# Why is the total apparent surface charge $-(1-1/\varepsilon)Q$ for a cavity of any shape?

## Question

I am modelling an ionised phosphorus donor in silicon as a charge $Q=+e$ in an empty cavity cut out of a dielectric continuum. In the dielectric polarisable continuum model (D-PCM) the medium is replaced by an apparent charge density $\sigma$ on the cavity wall. For a point charge at the centre of a sphere I can show that

$$\oint \sigma\,dA=-\left(1-\frac1\varepsilon\right)Q .$$

How does one prove this for any cavity and any arrangement of charge inside it, given that $\sigma$ itself depends on both? I would like to get it from the D-PCM integral equation too. Where does the identity $\mathcal D1=-2\pi$ come from, and why is it needed for $\mathcal D$ when the equation contains the adjoint $\mathcal D^*$? Finally, if the dielectric is neutral, where is the opposite charge, and what changes if some of the solute charge lies outside the cavity?

## Answer

At each point of the wall, $\sigma$ is one and the same multiple of the normal component of the electric displacement. Its integral is therefore a multiple of the displacement flux, which Gauss's law fixes by the enclosed charge. I give this argument first, then derive and integrate the D-PCM equation, and finish with an explicit solution for your donor.

### 1. Premises and conventions

I use SI units and static fields, and $e$ is the positive elementary charge.

1. **Cavity.** The cavity $\Omega$ is a bounded region whose boundary $\Gamma$ is a single closed, twice continuously differentiable surface. No symmetry or convexity is assumed. The unit normal $\mathbf n$ points out of the cavity, into the dielectric.
2. **Media.** The relative permittivity inside $\Omega$ is 1. All space outside is filled by a linear, local, isotropic and uniform dielectric of static relative permittivity $\varepsilon>1$, with polarisation $\mathbf P=\varepsilon_0(\varepsilon-1)\mathbf E$ and displacement $\mathbf D=\varepsilon_0\varepsilon\mathbf E$.
3. **Solute.** The free charge density $\rho$, which may include point charges, lies inside $\Omega$ at a nonzero distance from $\Gamma$. Its total is $Q$. There is no free charge on $\Gamma$ or in the dielectric.
4. **Infinity.** The potential vanishes at infinity.

Points on $\Gamma$ are written $\mathbf s$ and $\mathbf s'$. A superscript $-$ denotes the limit at $\Gamma$ from the cavity, and $+$ the limit from the dielectric. Bold $\mathbf D$ is the displacement, and calligraphic $\mathcal D$ is an integral operator defined in section 4.

Apply Gauss's law, $\nabla\cdot\mathbf D=\rho$, to a thin pillbox that straddles the wall. Since the wall carries no free charge, the normal displacement is continuous:

$$\mathbf D^+\!\cdot\mathbf n=\mathbf D^-\!\cdot\mathbf n,\qquad\text{that is,}\qquad \varepsilon E_n^+=E_n^- . \tag{1}$$

### 2. What the apparent surface charge is

A polarised body produces the same field as a volume charge $\rho_b=-\nabla\cdot\mathbf P$ together with a surface charge equal to the component of $\mathbf P$ along the body's own outward normal. By premise 2, everywhere in the dielectric

$$\mathbf P=\left(1-\frac1\varepsilon\right)\mathbf D . \tag{2}$$

Because $\varepsilon$ is uniform, the prefactor can be taken out of the divergence, and $\rho_b=-(1-1/\varepsilon)\,\nabla\cdot\mathbf D$. This vanishes, since by premise 3 the dielectric contains no free charge. The whole response of the medium is thus a charge on the wall.

At the wall the outward normal of the *dielectric* is $-\mathbf n$, so that charge has the density

$$\sigma=-\mathbf P^+\!\cdot\mathbf n=-\left(1-\frac1\varepsilon\right)\mathbf D^+\!\cdot\mathbf n . \tag{3}$$

This is the apparent surface charge. With it the total potential is $\phi=\phi_0+\phi_\sigma$, where both parts are computed with the vacuum Coulomb law:

$$\phi_0(\mathbf r)=\frac1{4\pi\varepsilon_0}\int\frac{\rho(\mathbf r')\,d^3r'}{|\mathbf r-\mathbf r'|},\qquad \phi_\sigma(\mathbf r)=\frac1{4\pi\varepsilon_0}\oint_\Gamma\frac{\sigma(\mathbf s')\,dA'}{|\mathbf r-\mathbf s'|}. \tag{4}$$

I write $\mathbf E_0=-\nabla\phi_0$ for the field of the bare solute and $q=\oint_\Gamma\sigma\,dA$ for the total apparent charge.

### 3. First proof: Gauss's law

Gauss's law for the region $\Omega$, which contains all the free charge, reads

$$\oint_\Gamma\mathbf D^-\!\cdot\mathbf n\,dA=Q .$$

By (1) the same flux is obtained with $\mathbf D^+$ in place of $\mathbf D^-$. Now integrate (3) over the wall. The factor $1-1/\varepsilon$ is the same at every point and comes out of the integral, leaving

$$\boxed{\;q=\oint_\Gamma\sigma\,dA=-\left(1-\frac1\varepsilon\right)Q\;} \tag{5}$$

Changing the shape of the cavity or moving the charges within it redistributes the flux over $\Gamma$, and with it $\sigma$, but leaves the total flux equal to $Q$.

It follows that a neutral solute has $q=0$, whatever its dipole and higher moments. It also follows that $q\to0$ as $\varepsilon\to1$, and that $q\to-Q$ as $\varepsilon\to\infty$.

The rule also fixes the distant field. For $r$ large compared with the cavity, expand the kernels in (4) as $1/r+O(r^{-2})$. Since $Q+q=Q/\varepsilon$,

$$\phi(\mathbf r)=\frac{Q+q}{4\pi\varepsilon_0r}+O(r^{-2})=\frac{Q}{4\pi\varepsilon_0\varepsilon r}+O(r^{-2}). \tag{6}$$

The leading term is the screened Coulomb potential, and it contains neither the size nor the shape of the cavity.

### 4. The D-PCM equation

Equation (3) contains the total field, part of which is produced by $\sigma$ itself. To obtain a closed equation for $\sigma$, define the kernel

$$k(\mathbf r,\mathbf s')=\mathbf n(\mathbf s')\cdot\nabla_{\mathbf s'}\frac1{|\mathbf r-\mathbf s'|}=\frac{\mathbf n(\mathbf s')\cdot(\mathbf r-\mathbf s')}{|\mathbf r-\mathbf s'|^3},$$

in which the normal belongs to the second argument. For continuous functions $f$ on $\Gamma$, define

$$(\mathcal Df)(\mathbf s)=\oint_\Gamma k(\mathbf s,\mathbf s')f(\mathbf s')\,dA',\qquad (\mathcal D^*f)(\mathbf s)=\oint_\Gamma k(\mathbf s',\mathbf s)f(\mathbf s')\,dA' . \tag{7}$$

In this convention no factor $1/4\pi$ is included in the operators.

Both integrals converge. On a twice continuously differentiable closed surface, the distance of $\mathbf s$ from the tangent plane at $\mathbf s'$ is at most $C|\mathbf s-\mathbf s'|^2$ for some constant $C$. Hence $|k|\le C/|\mathbf s-\mathbf s'|$, and a patch of radius $\delta$ around the singular point contributes an amount of order $\delta$. The convergence is absolute, so Fubini's theorem allows the order of two surface integrations to be exchanged. For continuous $f$ and $g$ this gives

$$\oint_\Gamma g\,(\mathcal D^*f)\,dA=\oint_\Gamma f\,(\mathcal Dg)\,dA , \tag{8}$$

which says that $\mathcal D^*$ is the adjoint of $\mathcal D$.

Next we need the normal field on the two sides of the wall. For a continuous $\sigma$ on such a surface, the jump relation for a single layer of charge gives

$$E_n^\pm=\mathbf E_0\cdot\mathbf n-\frac{\mathcal D^*\sigma}{4\pi\varepsilon_0}\pm\frac{\sigma}{2\varepsilon_0}. \tag{9}$$

To identify the terms, split $\Gamma$ into a small patch of radius $\delta$ around $\mathbf s$ and the remainder. As it shrinks, the patch acts as a uniformly charged flat disc, whose axial field at the signed height $z$ along $\mathbf n$ is

$$\frac{\sigma}{2\varepsilon_0}\left(\operatorname{sgn}z-\frac{z}{\sqrt{z^2+\delta^2}}\right).$$

This tends to $\pm\sigma/2\varepsilon_0$ as $z\to0^\pm$. The Coulomb field of the remainder has a normal component with the kernel $\mathbf n(\mathbf s)\cdot(\mathbf s-\mathbf s')/|\mathbf s-\mathbf s'|^3=-k(\mathbf s',\mathbf s)$, which yields the middle term of (9) as $\delta\to0$. The adjoint appears because the field is projected on the normal at the point of observation. The solute field $\mathbf E_0$ is continuous across $\Gamma$ by premise 3.

Insert (9) into the boundary condition $\varepsilon E_n^+-E_n^-=0$:

$$(\varepsilon-1)\left(\mathbf E_0\cdot\mathbf n-\frac{\mathcal D^*\sigma}{4\pi\varepsilon_0}\right)+(\varepsilon+1)\frac{\sigma}{2\varepsilon_0}=0 .$$

Multiplying by $4\pi\varepsilon_0/(\varepsilon-1)$ gives the D-PCM equation,

$$\left(2\pi\,\frac{\varepsilon+1}{\varepsilon-1}-\mathcal D^*\right)\sigma=-4\pi\varepsilon_0\,\mathbf E_0\cdot\mathbf n . \tag{10}$$

### 5. Why $\mathcal D1=-2\pi$

For any point $\mathbf r$, consider

$$w(\mathbf r)=\oint_\Gamma k(\mathbf r,\mathbf s')\,dA' .$$

This is the outward flux through $\Gamma$ of the vector field $\nabla_{\mathbf x}|\mathbf r-\mathbf x|^{-1}$. That field has zero divergence for $\mathbf x\ne\mathbf r$, and at a distance $\delta$ from $\mathbf r$ its radial component is $-1/\delta^2$. There are three cases.

**The point is outside the cavity.** The field has zero divergence throughout $\Omega$, so the divergence theorem gives $w=0$.

**The point is inside the cavity.** Remove from $\Omega$ a small ball of radius $\delta$ centred on $\mathbf r$. The divergence vanishes in what is left, so the flux through $\Gamma$ equals the outward flux through the small sphere. That flux is $(-1/\delta^2)(4\pi\delta^2)=-4\pi$.

**The point is on the wall.** Remove the part of $\Omega$ that lies within $\delta$ of $\mathbf r$. The flux through the rest of $\Gamma$ equals the flux, directed away from $\mathbf r$, through the part of the small sphere that lies in $\Omega$. Because $\Gamma$ has a tangent plane at $\mathbf r$, that part approaches a hemisphere as $\delta\to0$, and its flux approaches $(-1/\delta^2)(2\pi\delta^2)=-2\pi$. The omitted patch of $\Gamma$ contributes an amount of order $\delta$, by the bound in section 4, and drops out in the limit.

Collecting the cases,

$$w(\mathbf r)=\begin{cases}-4\pi,&\mathbf r\text{ inside }\Gamma,\\ -2\pi,&\mathbf r\text{ on }\Gamma,\\ 0,&\mathbf r\text{ outside }\Gamma.\end{cases} \tag{11}$$

By (7), the middle line is the statement $\mathcal D1=-2\pi$. The constant function is an eigenfunction of $\mathcal D$ with the same eigenvalue for every cavity allowed by premise 1. The minus sign belongs to the outward choice of $\mathbf n$.

### 6. Second proof: integrating the D-PCM equation

Integrate (10) over $\Gamma$, term by term. The first term gives $2\pi q\,(\varepsilon+1)/(\varepsilon-1)$.

For the operator term, use (8) with $g=1$ and $f=\sigma$, and then the middle line of (11):

$$\oint_\Gamma\mathcal D^*\sigma\,dA=\oint_\Gamma\sigma\,(\mathcal D1)\,dA=-2\pi q .$$

This is why the identity is needed for $\mathcal D$. Integrating the equation means taking its scalar product with the constant function, and moving $\mathcal D^*$ onto that function turns it into $\mathcal D$. The unknown distribution of $\sigma$ then enters through its total $q$ alone.

For the source term, insert Coulomb's law for $\mathbf E_0$ and exchange the integrations:

$$\varepsilon_0\oint_\Gamma\mathbf E_0\cdot\mathbf n\,dA=\frac1{4\pi}\int d^3r\,\rho(\mathbf r)\oint_\Gamma\frac{\mathbf n\cdot(\mathbf s-\mathbf r)}{|\mathbf s-\mathbf r|^3}\,dA=-\frac1{4\pi}\int\rho\,w\,d^3r . \tag{12}$$

All the solute charge sits where $w=-4\pi$, so this equals $Q$. The integrated equation is therefore

$$2\pi\,\frac{\varepsilon+1}{\varepsilon-1}\,q+2\pi q=-4\pi Q .$$

The left side is $4\pi\varepsilon q/(\varepsilon-1)$. Dividing by its coefficient gives $q=-(\varepsilon-1)Q/\varepsilon$, which is (5). Every continuous solution of (10) thus obeys the sum rule under premises 1 to 4.

### 7. The opposite charge, and charge outside the cavity

**A finite dielectric.** Let the medium end at a smooth outer surface $\Gamma_{\rm o}$ that encloses the cavity, with vacuum beyond it and no free charge on it. The derivation of (5) from Gauss's law made no use of the extent of the medium, so the cavity wall still carries the charge (5). On $\Gamma_{\rm o}$ the outward normal $\mathbf n_{\rm o}$ of the dielectric points into the surrounding vacuum. Equation (2) and Gauss's law then give

$$q_{\rm o}=\oint_{\Gamma_{\rm o}}\mathbf P\cdot\mathbf n_{\rm o}\,dA=+\left(1-\frac1\varepsilon\right)Q .$$

Hence $q+q_{\rm o}=0$, and the dielectric is neutral. In the unbounded medium of premise 2, the surface carrying this opposite charge has been moved to infinity.

**Charge outside the cavity.** Return to the unbounded medium and relax premise 3. Let a part $Q_{\rm in}$ of the solute charge lie in the cavity and a part $Q_{\rm out}$ in the dielectric, with a density that is bounded near $\Gamma$. There is still no free surface charge, so (1) and (3) hold. The flux through $\Gamma$ is now $Q_{\rm in}$, and the bound volume charge of section 2 becomes $\rho_b=-(1-1/\varepsilon)\rho$ in the dielectric. Therefore

$$q=-\left(1-\frac1\varepsilon\right)Q_{\rm in},\qquad \int\rho_b\,d^3r=-\left(1-\frac1\varepsilon\right)Q_{\rm out}. \tag{13}$$

The surface and volume charges together still add up to $-(1-1/\varepsilon)Q$. Solving (10) with the field $\mathbf E_0$ of the whole solute gives the same $q$ as (13), because the outside charge enters (12) with the weight $w=0$. The surface integral then differs from the right side of (5) by $+(1-1/\varepsilon)Q_{\rm out}$, which is why (5) requires all the charge to be inside.

### 8. An explicit solution: a displaced charge in a sphere

Take a spherical cavity of radius $a$, with a point charge $Q$ on the polar axis at a distance $d=ta$ from the centre, where $0\le t<1$. Let $\mu=\cos\theta$, with $\theta$ the polar angle, and let $P_l$ be the Legendre polynomials.

On a sphere, $\mathbf n(\mathbf s)\cdot(\mathbf s'-\mathbf s)=-|\mathbf s-\mathbf s'|^2/2a$, so the kernel of $\mathcal D^*$ is $-1/(2a|\mathbf s-\mathbf s'|)$. The Legendre expansion of the Coulomb kernel and the addition theorem for spherical harmonics give, for $r\le a$,

$$\oint_\Gamma\frac{P_l(\mu')\,dA'}{|\mathbf r-\mathbf s'|}=\frac{4\pi a}{2l+1}\left(\frac ra\right)^lP_l(\mu). \tag{14}$$

Setting $r=a$ shows that $\mathcal D^*P_l=-2\pi P_l/(2l+1)$.

For $r>d$ the solute potential is $\phi_0=(Q/4\pi\varepsilon_0)\sum_l d^lP_l(\mu)/r^{l+1}$. Differentiating with respect to $r$ at the wall,

$$4\pi\varepsilon_0\,\mathbf E_0\cdot\mathbf n=\frac Q{a^2}\sum_{l=0}^\infty(l+1)\,t^lP_l(\mu).$$

With $\sigma=\sum_l\sigma_lP_l(\mu)$, equation (10) separates into one equation for each $l$:

$$2\pi\left(\frac{\varepsilon+1}{\varepsilon-1}+\frac1{2l+1}\right)\sigma_l=-\frac Q{a^2}(l+1)\,t^l .$$

The bracket equals $2[\varepsilon(l+1)+l]/[(\varepsilon-1)(2l+1)]$, so

$$\sigma(\mu)=-\frac{Q}{4\pi a^2}\,(\varepsilon-1)\sum_{l=0}^\infty\frac{(2l+1)(l+1)}{\varepsilon(l+1)+l}\,t^lP_l(\mu). \tag{15}$$

By orthogonality, every term with $l\ge1$ integrates to zero over the sphere. The term with $l=0$ does not contain $t$, and multiplying it by the area $4\pi a^2$ reproduces (5).

The sum rule does not fix the polarisation energy $U$, defined as the work done against $\phi_\sigma$ while the charge is raised from zero to $Q$. Since $\phi_\sigma$ is proportional to the charge, $U=\tfrac12Q\phi_\sigma$, with $\phi_\sigma$ taken at the position of the charge. Inserting (15) into (4) and using (14) at $r=d$, $\mu=1$ gives

$$U=-\frac{Q^2}{8\pi\varepsilon_0a}\,(\varepsilon-1)\sum_{l=0}^\infty\frac{(l+1)\,t^{2l}}{\varepsilon(l+1)+l}. \tag{16}$$

Every term of the sum is positive, so $|U|$ grows with the displacement while $q$ stays fixed.

### 9. Numbers for the ionised phosphorus donor

Model the donor core, which has given up one electron, as a point charge $Q=+e$ in the cavity. For silicon take $\varepsilon$ = 11.7, the static dielectric constant at room temperature (compiled value, Ioffe Institute). Equation (5) gives a total apparent charge of

$q$ = -0.9145 $e$ = −1.47 × 10⁻¹⁹ C,

and by (6) the net charge that sets the distant potential is $Q+q$ = 0.0855 $e$. Neither number depends on the size or shape of the cavity.

To see how $q$ is distributed, take a sphere with an assumed radius $a$ = 0.25 nm. Put the charge at the centre, or at the assumed displacements $t$ = 0.25 and $t$ = 0.5. The local densities, hemisphere charges and energies below rest on these assumed parameters and are properties of the model.

The table uses (15) and (16), summed through $l=40$. The near pole is $\mu=1$ and the far pole is $\mu=-1$. The hemisphere charges are the integrals of $2\pi a^2\sigma$ over $0\le\mu\le1$ (near) and $-1\le\mu\le0$ (far).

| $t$ | $\sigma$, near pole ($e$/nm²) | $\sigma$, far pole ($e$/nm²) | Near hemisphere ($e$) | Far hemisphere ($e$) | Total ($e$) | $U$ (eV) |
|---|---|---|---|---|---|---|
| 0 | −1.16 | −1.16 | -0.4573 | -0.4573 | -0.9145 | −2.63 |
| 0.25 | −2.52 | −0.581 | -0.6161 | -0.2984 | -0.9145 | −2.80 |
| 0.5 | −6.67 | −0.288 | -0.7467 | -0.1678 | -0.9145 | −3.47 |

In the last row the density at the near pole is 23.2 times that at the far pole, and the polarisation energy is 1.32 times its value for the centred charge. In all three rows the two hemispheres add up to the same -0.9145 $e$, as the sum rule requires.

The apparent charge on a cap that extends from the near pole to the polar angle $\theta$ is plotted below for $Q=+e$ and $\varepsilon$ = 11.7, with the charge at the centre and at $t$ = 0.25 and $t$ = 0.5. The further the charge is displaced, the more of the apparent charge gathers at small angles. Once the cap covers the whole sphere, all three curves end at the same total, $q$ = -0.9145 $e$.

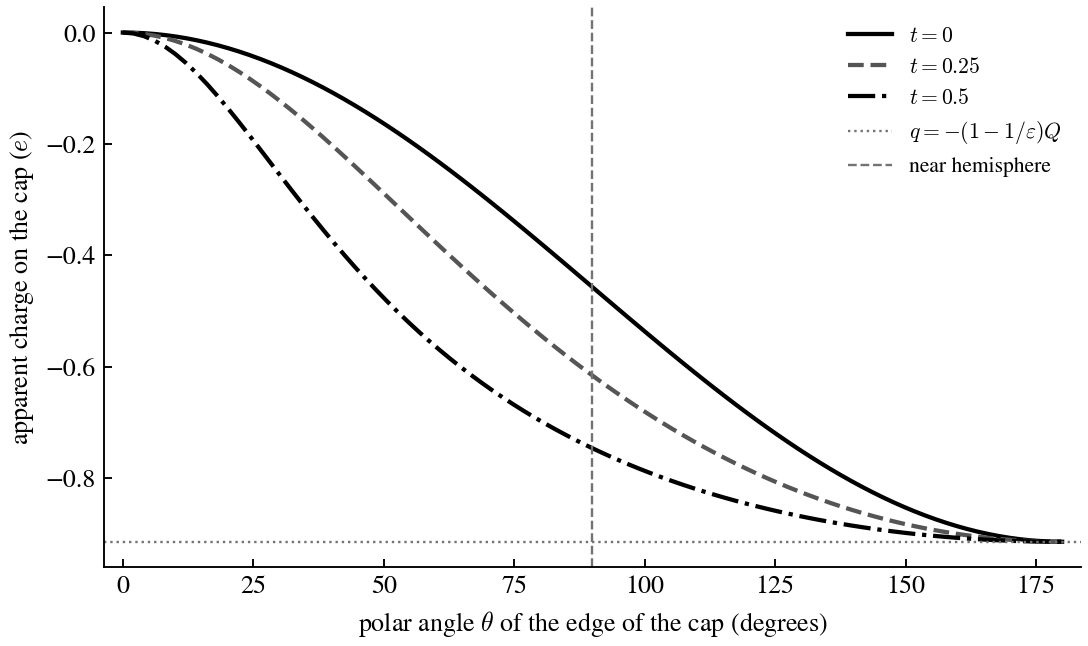

